# Sixth-power levelling of a residual layer under a bending stamp

**Student:** A stamp lies on a polymer melt, and the residual layer has a gentle ripple. If I double the wavelength, the melt has twice as far to travel. Why should the levelling time grow by more than the factor $2^2$ of diffusion?

**Lecturer:** Because the driving pressure also depends on the wavelength. For a ripple of wavenumber $k=2\pi/\lambda$ I claim that the amplitude decays as $e^{-\Gamma t}$ with

$$\Gamma=\frac{D\,h_0^3k^6}{12\,\eta}.$$

Here $D$ is the bending rigidity of the stamp per unit width, $h_0$ the mean thickness of the layer and $\eta$ the viscosity of the melt. The time $\tau=1/\Gamma$ then grows by $2^6$ when $\lambda$ doubles and the rest stays fixed.

## Premises

**Student:** Then tell me what you assume before you calculate.

**Lecturer:** These are the premises.

1. The substrate is rigid and flat, at $z=0$. The melt fills the gap $0<z<h(x,t)$ completely. Nothing varies along $y$, and everything is periodic in $x$ with period $\lambda$.
2. The melt is incompressible and Newtonian, with constant $\eta$. It does not slip on either wall. Its inertia and its weight are left out, and the flow is taken to leading order in $kh_0$.
3. The stamp is an unpatterned, linearly elastic plate of uniform thickness $b$, flat when free of stress. It is thin in the sense of Kirchhoff's theory: normals to the midplane stay straight and normal to it, and $kb$ counts as small. It carries no in-plane tension, and its inertia is left out.
4. Points on the lower face of the stamp move vertically, and the melt loads the stamp by its pressure $p$ alone.
5. The back of the stamp carries a uniform pressure $p_a$, which includes the weight of the stamp per unit area.
6. The ripple amplitude $a$ is small compared with $h_0$, and the slope of the stamp is small compared with one.

Upward displacements and upward forces count as positive.

## What the stamp does

**Student:** Start with the stamp. Where does a pressure that depends on bending come from?

**Lecturer:** Let $w(x,t)$ be the upward displacement of the midplane, and let $\zeta$ be the height above the midplane. Since normals stay normal, a point at height $\zeta$ shifts sideways by $-\zeta\,\partial_xw$. Its strain along $x$ is the derivative of that shift,

$$\varepsilon_{xx}=-\zeta\,\partial_x^2w.$$

Write the stress as $\sigma_{xx}=E_*\varepsilon_{xx}$, where $E_*$ is the modulus for bending with no strain along $y$ and no stress along $\zeta$. The elastic energy per unit area is

$$\int_{-b/2}^{b/2}\frac{E_*}{2}\,\zeta^2(\partial_x^2w)^2\,d\zeta=\frac D2(\partial_x^2w)^2,\qquad D=\frac{E_*b^3}{12}.$$

**Student:** That is an energy. I asked for a pressure.

**Lecturer:** Use virtual work. Without inertia, the work of the load in a small periodic displacement $\delta w$ equals the change in elastic energy:

$$\int_0^\lambda (p-p_a)\,\delta w\,dx=\int_0^\lambda D\,\partial_x^2w\;\partial_x^2\delta w\,dx=\int_0^\lambda D\,\partial_x^4w\;\delta w\,dx.$$

The last step integrates by parts twice, and the boundary terms cancel because both functions are periodic. As $\delta w$ is arbitrary, the integrands agree:

$$p=p_a+D\,\partial_x^4w.$$

The stamp is flat when unstressed and has uniform thickness, so $h$ and $w$ differ by a constant. Hence

$$p=p_a+D\,\partial_x^4h.$$

**Student:** Does the sign make sense? Where the layer is thick, I want the melt to be pushed away.

**Lecturer:** Put in $h=h_0+a\cos kx$. Four derivatives of the cosine give $+k^4\cos kx$, so

$$p-p_a=Dk^4a\cos kx.$$

The pressure is highest at the thick places, and the melt flows from there to the thin ones.

## What the melt does

**Student:** You will now use a parabolic velocity profile. Why may the pressure be the same from the substrate up to the stamp?

**Lecturer:** Compare the terms. Let $U$ be the scale of the lateral velocity $u$. Lateral changes occur over a length $1/k$, vertical ones over $h_0$. Incompressibility, $\partial_xu+\partial_zv=0$, sets the vertical velocity $v$ at the scale $kh_0U$.

The lateral force balance without inertia is

$$\partial_xp=\eta\,(\partial_x^2u+\partial_z^2u).$$

The first viscous term is smaller than the second by $(kh_0)^2$. The second one sets the pressure variation along the layer at the scale $\eta U/(kh_0^2)$. In the vertical balance, $\partial_zp$ has the scale $\eta v/h_0^2$, that is $\eta kU/h_0$. Across the gap the pressure therefore changes by an amount of scale $\eta kU$, which is again smaller by $(kh_0)^2$ than its variation along the layer. To leading order $p$ depends on $x$ and $t$ alone, and

$$\eta\,\partial_z^2u=\partial_xp.$$

**Student:** And the two constants of integration?

**Lecturer:** They follow from the walls. Neither wall moves sideways and the melt does not slip, so $u=0$ at $z=0$ and at $z=h$:

$$u=-\frac{1}{2\eta}\,\partial_xp\;z\,(h-z).$$

The volume flux per unit width is

$$q=\int_0^hu\,dz=-\frac{h^3}{12\,\eta}\,\partial_xp,$$

because $\int_0^hz(h-z)\,dz=h^3/6$.

**Student:** I have seen a 3 in place of the 12. Which wall makes the difference?

**Lecturer:** The upper one. If the upper surface were free of shear stress, the condition there would be $\partial_zu=0$. The profile would become $-\partial_xp\,z(2h-z)/(2\eta)$, and its integral $-h^3\partial_xp/(3\eta)$. Here the stamp holds the melt at the top, so the factor is 12.

**Student:** How does the flux change the thickness?

**Lecturer:** Integrate incompressibility over the gap. The vertical velocity vanishes at the substrate and equals $\partial_th$ at the stamp, whose lower face moves vertically. So

$$\partial_th=-\int_0^h\partial_xu\,dz=-\partial_xq.$$

The derivative may be taken outside the integral because the extra term, $u(h)\,\partial_xh$, is zero by the no-slip condition. With the flux inserted,

$$\partial_th=\partial_x\!\left(\frac{h^3}{12\,\eta}\,\partial_xp\right).$$

## The sixth derivative

**Lecturer:** Now insert the pressure from the bent stamp:

$$\partial_th=\frac{D}{12\,\eta}\,\partial_x\!\left(h^3\,\partial_x^5h\right).$$

**Student:** The back pressure has gone. Surely I can press harder and level the layer faster?

**Lecturer:** Within these premises you cannot. A uniform $p_a$ raises the melt pressure equally everywhere, and the melt responds to the gradient of the pressure. Integrate the equation over one period as well: the right-hand side gives the difference of the flux between two equivalent points, which is zero. The mean thickness $h_0$ therefore stays constant.

**Student:** The equation is nonlinear, since $h^3$ multiplies the derivative. How do you get an exponential?

**Lecturer:** Write $h=h_0+\delta$ and keep the terms of first order in $\delta$. Since $\partial_x^5h=\partial_x^5\delta$ is already of first order, $h^3$ becomes $h_0^3$:

$$\partial_t\delta=\frac{Dh_0^3}{12\,\eta}\,\partial_x^6\delta.$$

For $\delta=a(t)\cos kx$, each pair of derivatives gives a factor $-k^2$. Three pairs give $-k^6$, so

$$\frac{da}{dt}=-\frac{Dh_0^3k^6}{12\,\eta}\,a=-\Gamma a,\qquad a(t)=a(0)\,e^{-\Gamma t}.$$

Four powers of $k$ come from the bending pressure. One more comes from the pressure gradient, and the last from the divergence of the flux.

**Student:** My ripple is not a cosine.

**Lecturer:** The linear equation has constant coefficients. Expand a smooth periodic ripple in a Fourier series, and each component decays at the rate for its own $k$. The short components decay first, and the component with the longest wavelength outlasts the others.

**Student:** You threw away the quadratic terms. A thick place conducts melt better than a thin one, so does that not change the rate at once?

**Lecturer:** Let us compute the quadratic term for a cosine. From $h^3=h_0^3+3h_0^2\delta+\dots$ it is

$$\frac{D}{12\,\eta}\,\partial_x\!\left(3h_0^2\,\delta\,\partial_x^5\delta\right)=-\frac{3\Gamma a^2}{h_0}\cos 2kx,$$

where I used $\partial_x^5\cos kx=-k^5\sin kx$ and $2\sin kx\cos kx=\sin 2kx$. This term drives a ripple of half the wavelength. It has no component along $\cos kx$, so at second order in $a$ it leaves the equation for $da/dt$ unchanged.

## A check by energy

**Student:** I still distrust the prefactor. Can you get it without the equation for $\partial_th$?

**Lecturer:** Yes, from the energy balance, to leading order in $a$. The bending energy in one wavelength, per unit length along $y$, is

$$W=\int_0^\lambda\frac D2(\partial_x^2\delta)^2dx=\frac{Dk^4a^2\lambda}{4}.$$

The viscous dissipation per unit area of the layer follows from the parabolic profile:

$$\int_0^{h_0}\eta\,(\partial_zu)^2dz=\frac{h_0^3}{12\,\eta}(\partial_xp)^2.$$

The pressure gradient has amplitude $Dk^5a$, and the mean square of a sine is $1/2$. The dissipation in one wavelength is therefore

$$\frac{h_0^3}{12\,\eta}\,\frac{D^2k^{10}a^2\lambda}{2}.$$

**Student:** What about the work done by the back pressure?

**Lecturer:** It is $-p_a\int_0^\lambda\partial_th\,dx$ per unit time, which vanishes because the mean thickness is constant. What the stamp loses, the melt dissipates:

$$\frac{dW}{dt}=\frac{Dk^4\lambda}{2}\,a\frac{da}{dt}=-\frac{h_0^3D^2k^{10}a^2\lambda}{24\,\eta}.$$

Divide by $Dk^4\lambda a/2$, and $da/dt=-Dh_0^3k^6a/(12\eta)$ returns.

## A stamp that is wavy by itself

**Student:** So if I wait long enough, every ripple disappears?

**Lecturer:** That relies on premise 3, a stamp that is flat when unstressed. Suppose instead that its stress-free shape is a ripple $s\cos kx$, again of small slope. Then the bending energy depends on the departure from that shape, and the pressure amplitude becomes $Dk^4(a-s)$. The same flow calculation gives

$$\frac{da}{dt}=-\Gamma\,(a-s),\qquad a(t)=s+\big(a(0)-s\big)e^{-\Gamma t}.$$

The layer relaxes to the stamp's own ripple $s$ at the same rate $\Gamma$. For the flat stamp $s=0$, and the earlier result returns.

## Levelling time

**Student:** Write the answer in quantities I can set in a process.

**Lecturer:** Insert $k=2\pi/\lambda$ and $D=E_*b^3/12$:

$$\tau=\frac{12\,\eta}{Dh_0^3k^6}=\frac{9\,\eta\,\lambda^6}{4\pi^6E_*\,b^3h_0^3}.$$

At fixed wavelength, halving the stamp thickness or halving the layer thickness makes levelling slower by $2^3$.

**Student:** For silicon, which modulus is $E_*$? The crystal is not isotropic.

**Lecturer:** Take the stamp normal along $[001]$ and the ripple along $[100]$. The strain along $y$ is zero by premise 1, and there is no shear strain. For a cubic crystal in these axes,

$$\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{\zeta\zeta},\qquad \sigma_{\zeta\zeta}=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{\zeta\zeta}.$$

A thin plate has $\sigma_{\zeta\zeta}=0$ to leading order, so $\varepsilon_{\zeta\zeta}=-(C_{12}/C_{11})\,\varepsilon_{xx}$ and

$$E_*=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

## Numerical illustration

**Student:** Then take a silicon stamp 0.5 mm thick on a PMMA melt of 100 nm, with a ripple of wavelength 10 mm and amplitude 5 nm. I hold it hot for 600 s under a back pressure of 2 MPa.

**Lecturer:** The compiled elastic constants of silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated). I use them for the hot stamp, with the orientation just described. For the melt I take a Newtonian model with an assumed viscosity of 10000 Pa s. The resulting time belongs to this model.

| Quantity | Value |
|---|---|
| Bending modulus $E_*$ | 141 GPa |
| Bending rigidity $D$ | 1.47 J |
| Wavenumber $k$ | 628 m⁻¹ |
| $kh_0$ | 6.28 × 10⁻⁵ |
| $kb$ | 0.314 |
| Initial pressure amplitude $Dk^4a$ | 1.14 kPa |
| Decay rate $\Gamma$ | 7.53 × 10⁻¹⁰ s⁻¹ |
| Levelling time $\tau$ | 1.33 × 10⁹ s |

**Student:** The pressure amplitude is below the back pressure. Does that matter?

**Lecturer:** It means that the melt pressure $p_a+Dk^4a\cos kx$ stays positive under the whole stamp, so the melt is nowhere under tension.

**Student:** And how much of my ripple goes away during the hold?

**Lecturer:** The levelling time is 2.21 × 10⁶ times the hold. The amplitude falls by $a(0)\,(1-e^{-\Gamma t})$, which is 2.26 × 10⁻⁶ nm out of 5 nm. Since $\tau$ is proportional to $\eta$, bringing $\tau$ down to the hold time with everything else fixed would require a viscosity of 0.00452 Pa s. In this model, the hold leaves the ripple of 10 mm almost as it was.

The plot below shows the levelling time $\tau$ against the wavelength, with the stamp thickness held at 0.5 mm, the mean layer thickness at 100 nm and the viscosity at 10000 Pa s. For comparison, the second line starts from the same time at 10 mm but grows only as $\lambda^2$, as in diffusion. Over a tenfold increase in wavelength, $\tau$ rises by six powers of ten, and the diffusive line by two.

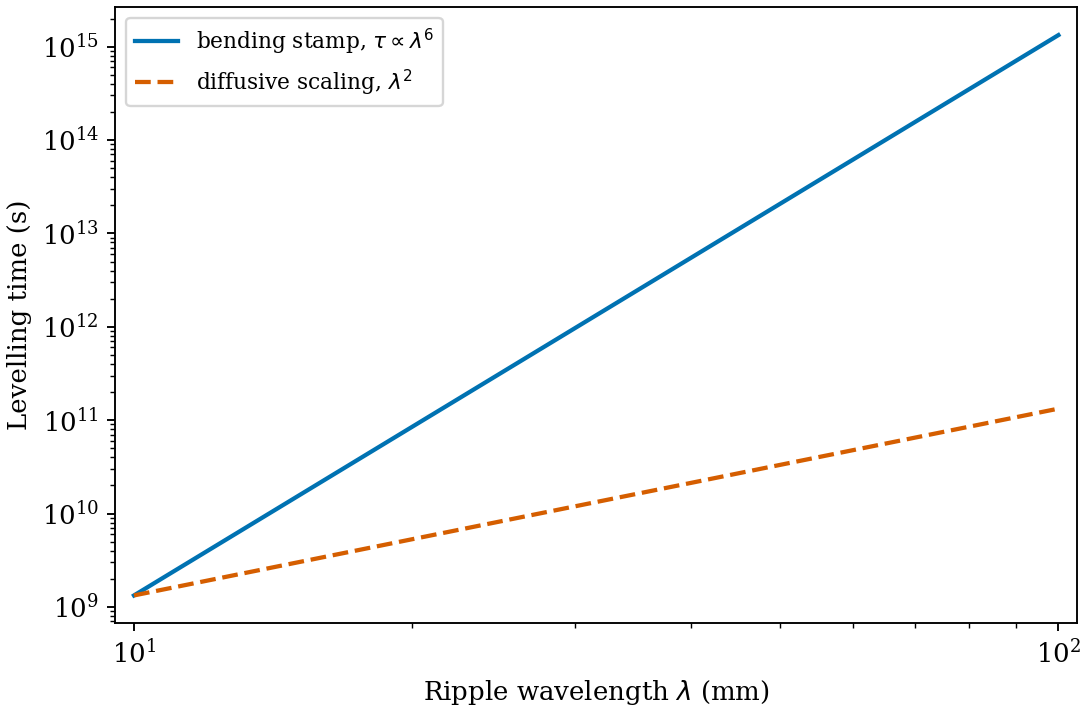

